# Word-length limit of a NOR match line

A NOR match line tells a match from a mismatch by how far its voltage falls in a fixed time. Matching cells leak, so a fully matching word also pulls the line down. This guide derives the largest word length $n$ for which that unwanted fall stays below a chosen fraction $f$ of the fall caused by one mismatch. With $K$ the ratio of mismatch current to leakage current per cell, the result will be

$$n\le \frac{f(K-1)}{1-f}.$$

At each prompt, write down your prediction before reading on.

## 1. The cell and the premises

Take a ternary cell with two HfO$_2$ memory resistors. Each resistor sits in series with an access transistor, and the two branches connect the match line to ground in parallel. Searching for 1 turns on the transistor of branch A, and searching for 0 turns on that of branch B. The states are stored as follows.

| Stored symbol | Branch A | Branch B |
|---|---|---|
| 1 | high resistance | low resistance |
| 0 | low resistance | high resistance |
| X (don't care) | high resistance | high resistance |

**Predict:** which resistance does the search select when the stored and searched bits agree? What happens for a stored X?

A search for 1 on a stored 1 selects branch A, which is in its high state. A search for 0 on a stored 0 selects branch B, also in its high state. A stored X presents a high resistance to either search. All three cases are matches. A search for the opposite bit selects the low resistance, and that is a mismatch.

The derivation uses these premises:

1. The match line is one node of capacitance $C$, precharged to $V_0$ and then disconnected from its supply at $t=0$.
2. Every bit is searched, so each cell has one branch turned on. The other branch carries no current.
3. A mismatching cell draws a constant current $I_\text{on}$ from the line, and a matching cell draws a constant current $I_\text{off}$, with $I_\text{on}>I_\text{off}>0$. All cells are identical in this respect.
4. No other current flows into or out of the line.
5. The words compared have the same $n$ and $C$ and are read at the same time $t>0$, before either line reaches ground.

Define the current ratio

$$K=\frac{I_\text{on}}{I_\text{off}}>1$$

and the droop $D(t)=V_0-V(t)$, which is positive when the line falls. Section 5 replaces premise 3 by Ohm's law, under which the current of each branch follows the line voltage.

## 2. From cell currents to droops

Suppose $m$ of the $n$ cells mismatch. The cells are in parallel, so their currents add.

**Predict:** write the total current in terms of $I_\text{off}$, $K$, $n$ and $m$.

There are $m$ cells drawing $I_\text{on}=KI_\text{off}$ and $n-m$ cells drawing $I_\text{off}$. Hence

$$I_m=mKI_\text{off}+(n-m)I_\text{off}=I_\text{off}\,[\,n+m(K-1)\,].$$

Since $K>1$, this current grows with $m$. Among all mismatching words, the one with $m=1$ therefore has the smallest current. It is the hardest to tell from a full match, and a design that separates these two cases separates every mismatch from a match.

The two currents needed are

$$I_0=nI_\text{off},\qquad I_1=(K+n-1)I_\text{off}.$$

Charge conservation on the isolated line gives $C\,dV/dt=-I_m$. Integrating from $0$ to $t$ with constant current,

$$D_m(t)=\frac{1}{C}\int_0^t I_m\,ds=\frac{I_m t}{C}.$$

**Predict:** if the capacitance doubles, does the ratio of the two droops change?

It does not. Both droops contain the same factor $t/C$, which cancels:

$$r\equiv\frac{D_0(t)}{D_1(t)}=\frac{I_0}{I_1}=\frac{n}{K+n-1}.$$

The $-1$ has a direct origin: one of the $n$ cells has changed from leaking to conducting, so $n-1$ leaking cells remain beside it. As a check, $n=1$ gives $r=1/K$, the ratio of the two cell currents.

## 3. From a droop fraction to a word length

Require the full-match droop to be at most a fraction $f$ of the one-mismatch droop, with $0<f<1$:

$$\frac{n}{K+n-1}\le f.$$

**Predict:** the word length appears above and below the fraction line. Which step frees it, and does the inequality keep its direction?

The denominator is positive because $K>1$ and $n\ge1$. Multiplying by it keeps the direction:

$$n\le f(K-1)+fn.$$

Subtract $fn$ from both sides:

$$n(1-f)\le f(K-1).$$

The factor $1-f$ is positive, so dividing by it also keeps the direction:

$$\boxed{\,n\le\frac{f(K-1)}{1-f}\,}$$

Each step can be reversed, so this condition is both necessary and sufficient under the stated premises. A word length is an integer, and the largest allowed one is

$$n_\text{max}=\left\lfloor\frac{f(K-1)}{1-f}\right\rfloor.$$

A word of at least one bit requires the bound to be at least 1. That means $f(K-1)\ge1-f$, or $fK\ge1$. The tolerated fraction must therefore be no smaller than $1/K$.

To see how one more bit acts, subtract successive fractions:

$$\frac{n+1}{K+n}-\frac{n}{K+n-1}=\frac{K-1}{(K+n)(K+n-1)}>0.$$

Each added bit raises the fraction. As $n$ grows without bound at fixed $K$, the fraction tends to 1, and the two droops become equal in relative terms.

## 4. What the limit says about sensing

**Predict:** the requirement limits the match droop. What does it guarantee about the voltage gap between the two lines?

The gap is

$$S=D_1-D_0=D_1(1-r)=D_1\,\frac{K-1}{K+n-1}.$$

The condition $r\le f$ is thus the same as $S\ge(1-f)D_1$. A reference voltage halfway between the two lines then has a distance of at least $(1-f)D_1/2$ to each.

The boxed limit can also be solved for the current ratio that a given word length demands. Multiplying by the positive quantity $(1-f)/f$ and adding 1 gives

$$K\ge1+n\,\frac{1-f}{f}.$$

At fixed $f$, the required excess $K-1$ is proportional to the word length.

## 5. When the branches obey Ohm's law

Now replace the constant currents of premise 3 by branch currents proportional to the line voltage. Let a mismatching branch have conductance $G_\text{on}$ and a matching branch $G_\text{off}$, each including its access transistor, and let $K=G_\text{on}/G_\text{off}$. The other premises stay.

**Predict:** as the lines fall, which one loses more of its discharge current? Will the droop fraction rise or drop?

The conductances add as the currents did: $G_0=nG_\text{off}$ and $G_1=(K+n-1)G_\text{off}$. Their ratio is again $r$. The line equation is now

$$C\frac{dV}{dt}=-G_mV,\qquad V(t)=V_0e^{-G_mt/C}.$$

The one-mismatch line falls further, so its current drops by the larger factor. To find the effect on the fraction, let

$$d=\frac{D_1}{V_0}=1-e^{-G_1t/C},\qquad 0<d<1.$$

Because $G_0=rG_1$, the matching line obeys

$$\frac{D_0}{V_0}=1-e^{-rG_1t/C}=1-(1-d)^r.$$

The droop fraction becomes

$$\rho(d)=\frac{h(d)}{d},\qquad h(d)=1-(1-d)^r.$$

Here $0<r<1$, so $h''(d)=r(1-r)(1-d)^{r-2}>0$. The slope of $\rho$ is

$$\rho'(d)=\frac{d\,h'(d)-h(d)}{d^2}.$$

Its numerator is zero at $d=0$ and has derivative $d\,h''(d)>0$, so it is positive for $d>0$. Hence $\rho$ increases with $d$. For $d\to0$ it tends to $h'(0)=r$, the constant-current value. At every finite droop, therefore, $\rho>r$: the resistive match line uses up more of the allowance.

**Predict:** can the boxed formula be reused with a different value in place of $f$?

It can. The requirement $\rho\le f$ reads $(1-d)^r\ge1-fd$. Taking logarithms keeps the direction, and dividing by the negative number $\ln(1-d)$ reverses it:

$$r\le g,\qquad g=\frac{\ln(1-fd)}{\ln(1-d)}.$$

Since $1-d<1-fd<1$, the number $g$ lies between 0 and 1. The algebra of Section 3 applies with $g$ in place of $f$:

$$n\le\frac{g(K-1)}{1-g},\qquad K\ge1+n\,\frac{1-g}{g}.$$

At $r=g$ the fraction $\rho$ equals $f$. As $\rho>r$, it follows that $g<f$, so Ohm's law tightens the word-length bound. In the limit $d\to0$ the two bounds coincide.

## 6. Numerical illustration: a 2-resistor ternary word

Consider a model HfO$_2$ two-resistor ternary array with current ratio $K$ = 50 and words of 16 bits. The design tolerates a match droop of at most $f$ = 0.25 of the one-mismatch droop. The line is precharged to 1 V and read when the one-mismatch droop is 200 mV. The mismatch current is assumed to be 10 µA, and the line capacitance is assumed to be 20 fF.

**Predict:** does the word fit the constant-current limit?

The limit $f(K-1)/(1-f)$ is 16.3, so the longest allowed word has 16 bits. The chosen word fits, and one more bit would break the requirement.

The leakage per matching cell is $I_\text{on}/K$ = 0.200 µA. The total currents and the droops at the common reading time are:

| Word | Total current (µA) | Droop (mV) |
|---|---|---|
| full match | 3.20 | 49.2 |
| one mismatch | 13 | 200 |

The reading time is $CD_1/I_1$ = 308 ps. The droop fraction is 0.246, and the allowed match droop $fD_1$ is 50 mV.

Now let the branches obey Ohm's law, with the assumed mismatch current taken as its value at the precharge voltage.

**Predict:** does the thin margin survive if the one-mismatch droop is again 200 mV?

With $d=D_1/V_0$ = 0.200, the effective fraction $g$ is 0.230. The bound on $n$ falls to 14.6, which allows 14 bits. The 16-bit word now fails: its full-match droop is 53.4 mV, above the allowed value. The reading time in this case is $(C/G_1)\ln[1/(1-d)]$ = 343 ps.

Two changes restore the word length in this model. At the same droop, the current ratio must be at least 54.6. At the original ratio, the line must be read earlier, at a one-mismatch droop of at most 40.5 mV, because $\rho$ increases with $d$. The second remedy keeps the cells unchanged but reduces the voltage gap at reading from 147 mV to 30.4 mV.

Reading the line earlier raises the Ohm's-law bound on $n$ towards the constant-current limit, as the plot against the one-mismatch droop shows for $K$ = 50, $f$ = 0.25 and $V_0$ = 1 V. The two bounds meet at small droop, and the Ohm's-law bound falls below the chosen 16 bits once the droop exceeds 40.5 mV.

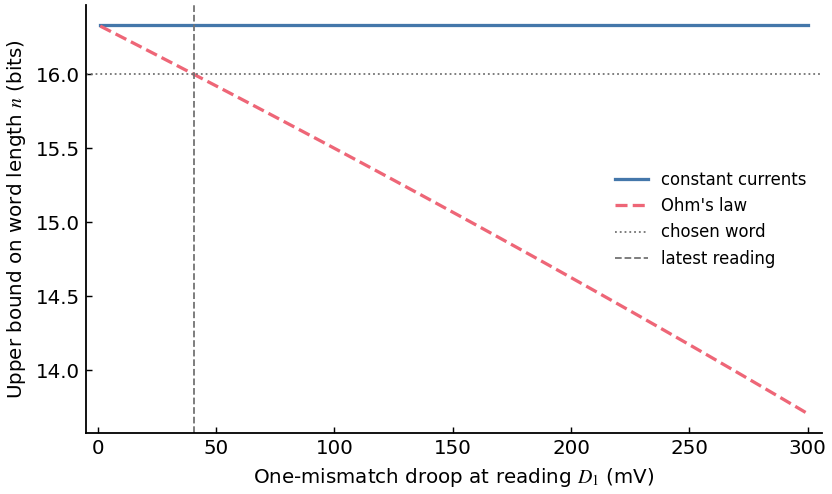

